# Apparent activation energies in linear-parabolic oxide growth

## 1. Premises and growth law

A planar oxide of thickness $x$ grows at constant temperature $T$ from a single oxidant. The oxidant has a fixed concentration $C^*$ just inside the outer surface. It crosses the oxide with a diffusivity $D$ and is consumed at the interface by a first-order reaction with rate constant $k_s$. Both $D$ and $k_s$ are independent of thickness and time, transport is steady, and a unit volume of oxide takes up $N$ oxidant molecules.

With $C_i$ the concentration at the interface, the flux is $D(C^*-C_i)/x=k_sC_i$. Eliminating $C_i$ and dividing the flux by $N$ gives the growth rate

$$R=\frac{dx}{dt}=\frac{B}{A+2x},\qquad A=\frac{2D}{k_s},\qquad B=\frac{2DC^*}{N}. \tag{1}$$

Write $V=B/A$ for the linear rate constant. Integration from a bare surface, $x=0$ at $t=0$, gives

$$t=\frac{x}{V}+\frac{x^2}{B}. \tag{2}$$

The last premise is that both constants follow Arrhenius laws with temperature-independent prefactors and positive energies:

$$B=B_0e^{-\beta E_P},\qquad V=V_0e^{-\beta E_L},\qquad \beta=\frac{1}{k_BT}.$$

The apparent activation energy of a quantity $q$ is defined as $-\partial\ln q/\partial\beta$. The derivative compares separate isothermal runs, so it needs a statement of what is held fixed. We define three such energies:

- $E_R$ for the rate $R$ at fixed thickness;
- $E_t$ for $1/t$, where $t$ is the time needed to reach a fixed thickness;
- $E_x$ for the thickness grown in a fixed time.

## 2. One length and one time

> **Predict.** The growth law relates $x$, $t$, $A$ and $B$. How many dimensionless groups remain?

Four quantities built from length and time leave two groups. The constants supply the length $A$ and the time $t_0=A^2/B$, so we set $u=x/A$ and $s=t/t_0$. Equation (2) becomes

$$u^2+u=s,\qquad u=\frac{\sqrt{1+4s}-1}{2}. \tag{3}$$

Expanding the root at each end gives

$$u=s-s^2+O(s^3),\qquad u=\sqrt s-\frac12+\frac{1}{8\sqrt s}+O(s^{-3/2}).$$

Thin oxide therefore follows $x\simeq Vt$, and thick oxide follows $x\simeq\sqrt{Bt}-A/2$. The local growth exponent

$$n=\frac{\partial\ln x}{\partial\ln t}=\frac{1+u}{1+2u}$$

falls from 1 to 1/2 between these regimes.

Temperature enters the scaled law through its two scales:

$$A\propto e^{\beta\Delta},\quad \Delta=E_L-E_P;\qquad t_0\propto e^{2\beta\Gamma},\quad \Gamma=E_L-\frac{E_P}{2}. \tag{4}$$

## 3. Holding the thickness fixed

Equation (1) can be written as a sum of a reaction term and a diffusion term:

$$\frac1R=\frac1V+\frac{2x}{B}.$$

> **Predict.** With what weights do $E_L$ and $E_P$ enter $E_R$?

Differentiation with respect to $\beta$ multiplies the first term by $E_L$ and the second by $E_P$. Each energy is thus weighted by its term's share of $1/R$:

$$E_R=\frac{AE_L+2xE_P}{A+2x}=E_L-w\Delta,\qquad w=\frac{2u}{1+2u}. \tag{5}$$

The weight $w$ is the diffusion share, and it rises from 0 to 1 as the oxide thickens.

The same operation on equation (2) gives

$$E_t=\frac{AE_L+xE_P}{A+x}=E_L-\frac{u}{1+u}\,\Delta. \tag{6}$$

The diffusion share $u/(1+u)$ is smaller than $w$ because the elapsed time includes the earlier stages, when the oxide was thinner.

## 4. Holding the time fixed

> **Predict.** Must $E_x$ also lie between $E_L$ and $E_P$? Try the thick limit $x\simeq\sqrt{Bt}$ first.

Now $x$ varies with $\beta$ while $t$ does not. Differentiating equation (2) gives

$$0=\left(\frac1V+\frac{2x}{B}\right)\frac{\partial x}{\partial\beta}+\frac{x}{V}E_L+\frac{x^2}{B}E_P.$$

Multiply by $B/x$ and solve for $-\partial\ln x/\partial\beta$:

$$E_x=\frac{AE_L+xE_P}{A+2x}=E_L-w\Gamma=\frac{E_P}{2}+\frac{\Gamma}{\sqrt{1+4s}}. \tag{7}$$

The last form uses $1+2u=\sqrt{1+4s}$ from equation (3). Thus $E_x$ is a weighted mean of $E_L$ and $E_P/2$, and it tends to $E_P/2$ for thick oxide. For $\Delta>0$ it drops below both $E_L$ and $E_P$ once $u>\Delta/E_P$.

Comparing equations (5), (6) and (7) at the same thickness gives

$$E_x=nE_t,\qquad E_R-E_x=\frac{wE_P}{2}.$$

The thickness therefore has a lower apparent energy than the rate at every $x>0$.

> **Predict.** Can dimensional analysis supply the factor 1/2 without differentiating equation (2)?

Regard $x$ as a function of $V$, $B$ and $t$, and define $a_L=\partial\ln x/\partial\ln V$ and $a_P=\partial\ln x/\partial\ln B$. The chain rule gives $E_x=a_LE_L+a_PE_P$.

A change of the length unit multiplies $x$ and $V$ by a factor $\lambda$ and $B$ by $\lambda^2$, so $a_L+2a_P=1$. Multiplying both $V$ and $B$ by $\lambda$ has the same effect as multiplying $t$ by $\lambda$, so $a_L+a_P=n$. Solving these two conditions gives

$$E_x=(2n-1)E_L+(1-n)E_P,$$

which is equation (7) again. Where $V$ drops out, $a_L=0$ forces $a_P=1/2$, because $B$ contains length squared.

## 5. Small and large thickness

> **Predict.** Which of the three energies reach the midpoint between their limits at the same thickness?

For small $u$ the weight is $w=2u-4u^2+\dots$, and for large $u$ it is $w=1-1/(2u)+1/(4u^2)-\dots$. The share in equation (6) has the same expansions with $2u$ replaced by $u$. Keeping the leading corrections gives the following limits, with midpoints defined for nonzero $\Delta$ and $\Gamma$.

| Energy | Thin, $u\ll1$ | Thick, $u\gg1$ | Midpoint |
|---|---|---|---|
| $E_R$ | $E_L-2\Delta u$ | $E_P+\Delta/(2u)$ | $u=1/2$, $s=3/4$ |
| $E_t$ | $E_L-\Delta u$ | $E_P+\Delta/u$ | $u=1$, $s=2$ |
| $E_x$ | $E_L-2\Gamma u$ | $E_P/2+\Gamma/(2u)$ | $u=1/2$, $s=3/4$ |

Both $E_R$ and $E_x$ cross over at $x=A/2$, where the two terms of $1/R$ are equal. The energy $E_t$ crosses over at $x=A$, where the two terms of $t$ are equal.

The error of these expansions follows from the identities $2u=w(1+2u)$ and $1/(2u)=(1-w)[1+1/(2u)]$. For $E_R$ and $E_x$, the leading thin correction overstates the full correction by the factor $1+2u$. The leading thick correction overstates it by the factor $1+1/(2u)$.

The weight $w$ passes from 1/10 to 9/10 between $u=1/18$ and $u=9/2$. The crossover so defined spans a factor of 81 in thickness and 422 in time. In terms of time, equation (7) gives $E_x\simeq E_L-2\Gamma s$ at the start and $E_x\simeq E_P/2+\Gamma/(2\sqrt s)$ at late times, so the thick limit is approached as $t^{-1/2}$.

> **Predict.** Does $E_L=E_P$ make all three energies independent of thickness?

If $\Delta=0$, then $E_R=E_t=E_L$, but $E_x=nE_L$ still falls by half. A constant $E_x$ requires $\Gamma=0$, that is $E_P=2E_L$. In that case $t_0$ is independent of temperature, and heating multiplies the whole curve $x(t)$ by one factor.

## 6. Temperature and pressure

> **Predict.** Does heating raise or lower the apparent energies, and does the answer depend on which of $E_L$ and $E_P$ is larger?

By equation (4), $\partial u/\partial\beta=-\Delta u$ at fixed thickness, and $\partial s/\partial\beta=-2\Gamma s$ at fixed time. Applying these to equations (5) and (7) gives

$$\left(\frac{\partial E_R}{\partial\beta}\right)_x=\Delta^2w(1-w),\qquad \left(\frac{\partial E_x}{\partial\beta}\right)_t=\frac{4\Gamma^2s}{(1+4s)^{3/2}}. \tag{8}$$

Neither derivative can be negative, so heating lowers both energies for either sign of nonzero $\Delta$ and $\Gamma$. The plots of $\ln R$ and $\ln x$ against $\beta$ are then concave. As $\beta\to\infty$, $E_R$ tends to the larger of $E_L$ and $E_P$, while $E_x$ tends to the larger of $E_L$ and $E_P/2$.

Let $u_r$ and $s_r$ be the scaled thickness and time at a reference value $\beta_r$. The conditions $u=1/2$ at fixed thickness and $s=3/4$ at fixed time place the two crossovers at

$$\beta_R=\beta_r+\frac{\ln(2u_r)}{\Delta},\qquad \beta_x=\beta_r+\frac{\ln(4s_r/3)}{2\Gamma}. \tag{9}$$

Each corresponds to a temperature provided that it is positive.

For the dependence on oxidant pressure $p$, add the premises that $C^*\propto p$ (Henry's law) and that $D$ and $k_s$ are independent of $p$. Equation (1) then leaves $A$ unchanged and makes $B\propto p$, so $s\propto pt$. At fixed thickness, $E_R$ and $E_t$ are independent of pressure. At fixed time, the correction to $E_x$ grows as $p$ at low pressure, and the distance from $E_P/2$ decays as $p^{-1/2}$ at high pressure.

## 7. An initial oxide

Let every run start from the same thickness $x_i$, independent of the growth temperature. Integration of equation (1) now gives

$$t=\frac{x-x_i}{V}+\frac{x^2-x_i^2}{B},$$

and a third dimensionless group appears, $r=x_i/x$, between 0 and 1.

> **Predict.** As $r\to1$, does the added thickness $x-x_i$ show the energy $E_x$ or the energy $E_R$?

Differentiating at fixed $t$ and $x_i$ gives the apparent energy of the added thickness:

$$E_{\rm add}=\frac{AE_L+(x+x_i)E_P}{A+2x}=E_x+r(E_R-E_x). \tag{10}$$

Here $E_x$ and $E_R$ stand for expressions (7) and (5) at the final thickness. The result runs linearly from $E_x$ at $r=0$ to $E_R$ at $r=1$, where the increment reduces to $Rt$.

The total thickness has the same derivative with respect to $\beta$ as the increment, so its apparent energy is

$$E_{\rm tot}=(1-r)E_{\rm add}=E_L-\frac{2\Gamma u+rE_L+r^2uE_P}{1+2u}. \tag{11}$$

For small $r$ this is $E_x-rE_L/(1+2u)$ to first order. For $r\to1$ it vanishes as $(1-r)E_R$.

The first term in the numerator is the shift due to diffusion, and the other two are due to the initial oxide. For $\Gamma>0$ and $u\ll1$, the two shifts are equal at $r\simeq2\Gamma u/E_L$, that is at

$$x_i\simeq\frac{2\Gamma}{E_L}\frac{x^2}{A}. \tag{12}$$

## 8. Numbers for 20 nm of oxide at 900 °C

Take a model of dry oxidation of (100) silicon with the assumed values $E_P$ = 1.2 eV and $E_L$ = 2.0 eV. At 900 °C, assume also $B$ = 1 nm²/s and $V$ = 0.0025 nm/s. All the numbers below are results of this model.

The scales are $A$ = 400 nm and $t_0$ = 44.4 h, with $\Delta$ = 0.80 eV and $\Gamma$ = 1.4 eV. Growing 20 nm from bare silicon takes 2.33 h, so $u$ = 0.0500, $s$ = 0.0525 and $w$ = 0.0909.

> **Predict.** Use the thin limits to estimate the three energies and put them in order.

The thin limits give $E_t\simeq$ 1.960 eV, $E_R\simeq$ 1.920 eV and $E_x\simeq$ 1.860 eV. The second row below gives the full values from equations (5) to (7), in the same order $E_t>E_R>E_x$.

| $x$ (nm) | $t$ (h) | $E_t$ (eV) | $E_R$ (eV) | $E_x$ (eV) |
|---|---|---|---|---|
| 2 | 0.223 | 1.996 | 1.992 | 1.986 |
| 20 | 2.33 | 1.962 | 1.927 | 1.873 |
| 200 | 33.3 | 1.733 | 1.600 | 1.300 |
| 2000 | 1330 | 1.333 | 1.273 | 0.727 |

The third row lies at the crossover $x=A/2$. Beyond 267 nm, $E_x$ is below both $E_L$ and $E_P$, as the last row shows.

All three energies start near $E_L$ = 2.0 eV and fall as the oxide thickens, $E_t$ and $E_R$ toward $E_P$ = 1.2 eV but $E_x$ toward $E_P/2$ = 0.60 eV. The curves are equations (5) to (7) plotted against the final thickness at 900 °C, where $A$ = 400 nm. The vertical lines mark where each energy is midway between its limits, at $x=A/2$ for $E_R$ and $E_x$ and at $x=A$ for $E_t$.

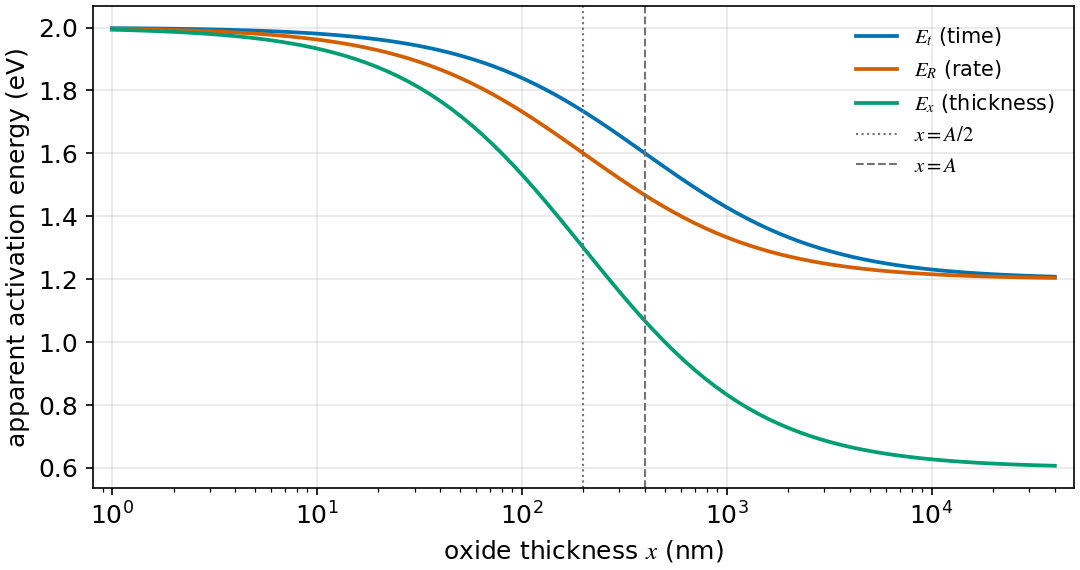

The definition of $E_x$ gives the temperature sensitivity $\partial x/\partial T=xE_x/(k_BT^2)$ at fixed time. For the 20 nm oxide this is 0.316 nm per kelvin.

> **Predict.** Which crosses over first on heating: the rate at 20 nm, or the thickness grown in 2.33 h?

At fixed thickness, heating raises $u$ by shrinking $A$. At fixed time it also increases $x$, so the thickness crosses over first. Equation (9) places that crossover at 1025 °C and the crossover of the rate at 1381 °C. At 900 °C, the fixed-time crossover is reached by multiplying the pressure by 14.3.

Finally, let the same 20 nm be reached from an initial oxide of 2 nm. Equations (10) and (11) give $E_{\rm add}$ = 1.878 eV and $E_{\rm tot}$ = 1.690 eV. This initial thickness exceeds the crossover value of 1.4 nm from equation (12). Accordingly, the initial oxide lowers the apparent energy of the total thickness by 0.182 eV, more than the 0.127 eV by which diffusion lowers it from $E_L$.